# Oxidation of carbon-rich silicon: what if the capture centres fill up?

An oxidizing surface at $x=0$ injects self-interstitials at a flux $g$ into silicon that fills $x>0$. Let $C$ be their concentration, $C^*$ its equilibrium value, $D$ their diffusivity and $u=C/C^*-1$ their relative excess. The surface removes them at the net rate $k_s(C-C^*)$ per area, so $g$ counts the injection before this loss. With a bulk capture length $L$, the steady profile is

$$u_0(x)=A\,e^{-x/L},\qquad A=\frac{g}{C^*(k_s+D/L)}.$$

The assumption examined here is that **capture is proportional to the excess**, however large the excess becomes.

## Where the assumption enters

In the steady state, diffusion balances the net capture rate $S$ per volume:

$$D C^*\frac{d^2u}{dx^2}=S(u),\qquad k_sC^*u(0)-DC^*u'(0)=g,\qquad u(\infty)=0.$$

The exponential follows from setting $S=DC^*u/L^2$ with constant $L$. To test this step, take a model in which carbon-related centres of uniform density $N$ are immobile and each hold at most one interstitial. Let $\theta$ be the filled fraction.

- An empty centre captures from the lattice at rate $kC$, and a filled one emits back at rate $e$.
- A filled centre passes its interstitial to an internal sink at rate $r$. The sink is held at equilibrium and refills empty centres at rate $ra$.

Detailed balance at $C=C^*$ requires $a=kC^*/e=\theta^*/(1-\theta^*)$, where $\theta^*$ is the equilibrium filled fraction. Define $p=e/(e+r)$, the probability that a filled centre emits to the lattice instead of passing its interstitial on. Equating net capture to net transfer into the sink gives

$$\frac{\theta}{1-\theta}=a(1+pu).$$

Inserting this into $S=N[kC(1-\theta)-e\theta]$ yields

$$S=\frac{DC^*}{L^2}\,\frac{u}{1+\beta u},\qquad \frac{D}{L^2}=kN(1-\theta^*)(1-p),\qquad \beta=\theta^*p.$$

The linear law is the limit $\beta u\to0$. At finite $\beta u$, the excess interstitials occupy centres that would otherwise capture more of them.

## The first correction

Let $\xi=x/L$ and $\kappa=k_sL/D$. To first order in $\beta$,

$$\frac{d^2u}{d\xi^2}=u-\beta u^2,\qquad \kappa u(0)-u'(0)=A(1+\kappa),$$

where the prime now means $d/d\xi$. Write $u=Ae^{-\xi}+\beta u_1$. Then $u_1''-u_1=-A^2e^{-2\xi}$, and the decaying solution is

$$u_1=Be^{-\xi}-\frac{A^2}{3}e^{-2\xi}.$$

The zeroth-order term already supplies the injected flux, so $\kappa u_1(0)-u_1'(0)=0$. This fixes $B=A^2(\kappa+2)/[3(\kappa+1)]$. The relative correction to the exponential profile is therefore

$$\boxed{\frac{u-u_0}{u_0}=\frac{\beta A}{3}\left[\frac{\kappa+2}{\kappa+1}-e^{-x/L}\right]}$$

The bracket is positive at every depth, so filling raises the excess everywhere. The relative correction grows from $\beta A/[3(\kappa+1)]$ at the surface to $\kappa+2$ times that value deep inside.

The slope changes too. To first order, the local decay length $-u/(du/dx)$ is $L[1+(\beta A/3)e^{-x/L}]$. A fit near the surface thus overestimates $L$.

## Size in a carbon-rich model

All material parameters below are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Centre density $N$ | 10¹⁸ cm⁻³ |
| Capture radius $\rho$ | 0.5 nm |
| Equilibrium filled fraction $\theta^*$ | 0.2 |
| Emission probability $p$ | 0.8 |
| Diffusivity $D$ | 5 × 10⁻⁷ cm²/s |
| Equilibrium concentration $C^*$ | 10¹³ cm⁻³ |
| Surface recombination velocity $k_s$ | 0.1 cm/s |
| Injected flux $g$ | 2 × 10¹² cm⁻² s⁻¹ |

For diffusion-limited capture, $k=4\pi\rho D$. The capture length is then $L=$ 31.5 nm, with $\kappa=$ 0.631, $\beta=$ 0.160 and $A=$ 0.774.

| Depth | Linear excess $u_0$ | Relative correction | Corrected excess |
|---|---|---|---|
| $0$ | 0.774 | 2.53 % | 0.793 |
| $L$ | 0.285 | 5.14 % | 0.299 |
| $3L$ | 0.0385 | 6.45 % | 0.0410 |

For $x\gg L$ the relative correction approaches 6.66 %. The local decay length at the surface is 32.8 nm.

The surface value can be checked without expanding in $\beta$. Multiplying the full equation $u''=u/(1+\beta u)$ by $u'$ and integrating from the deep bulk gives

$$u'(0)=-\sqrt{2\left[\frac{u(0)}{\beta}-\frac{\ln(1+\beta u(0))}{\beta^2}\right]}.$$

With the surface condition, this gives $u(0)=$ 0.7928, against 0.7932 from the first correction.

Since $A$ is proportional to $g$ while $L$, $\kappa$ and $\beta$ do not depend on it, the first correction scales with the injected flux. To keep it below 1 % at every depth in this model, $g$ must stay below 3.00 × 10¹¹ cm⁻² s⁻¹.

The injected flux $g$ is varied in the figure, with $\kappa=$ 0.631 and $\beta=$ 0.160 held fixed, and the relative correction is plotted at the surface and for $x\gg L$, both to first order and from the full equation. As $g$ grows, the first-order lines increasingly overestimate the correction at the surface and underestimate it deep inside.

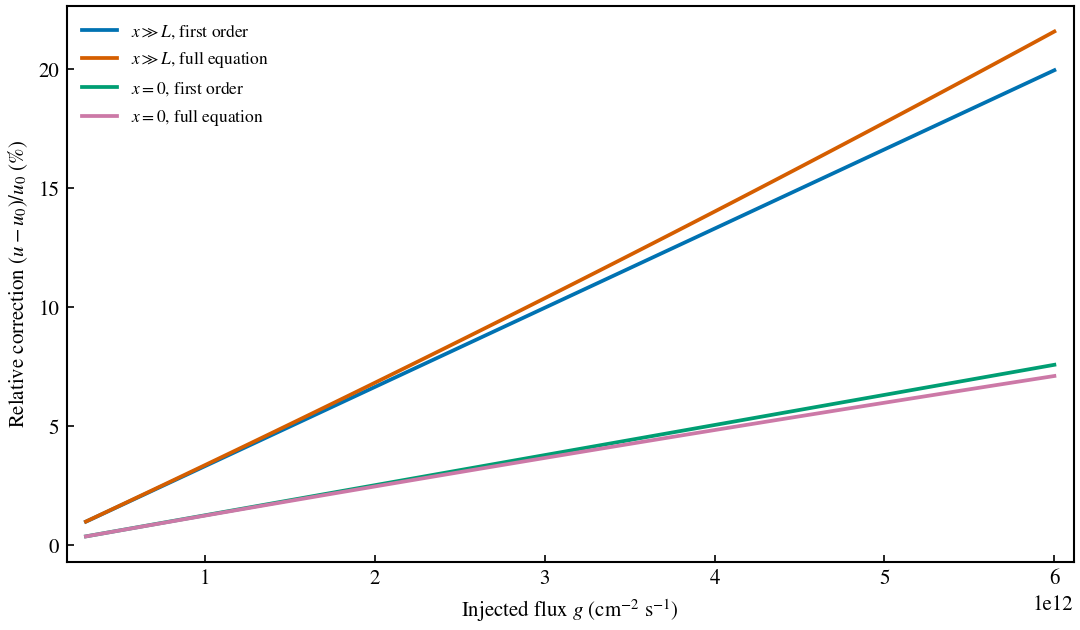

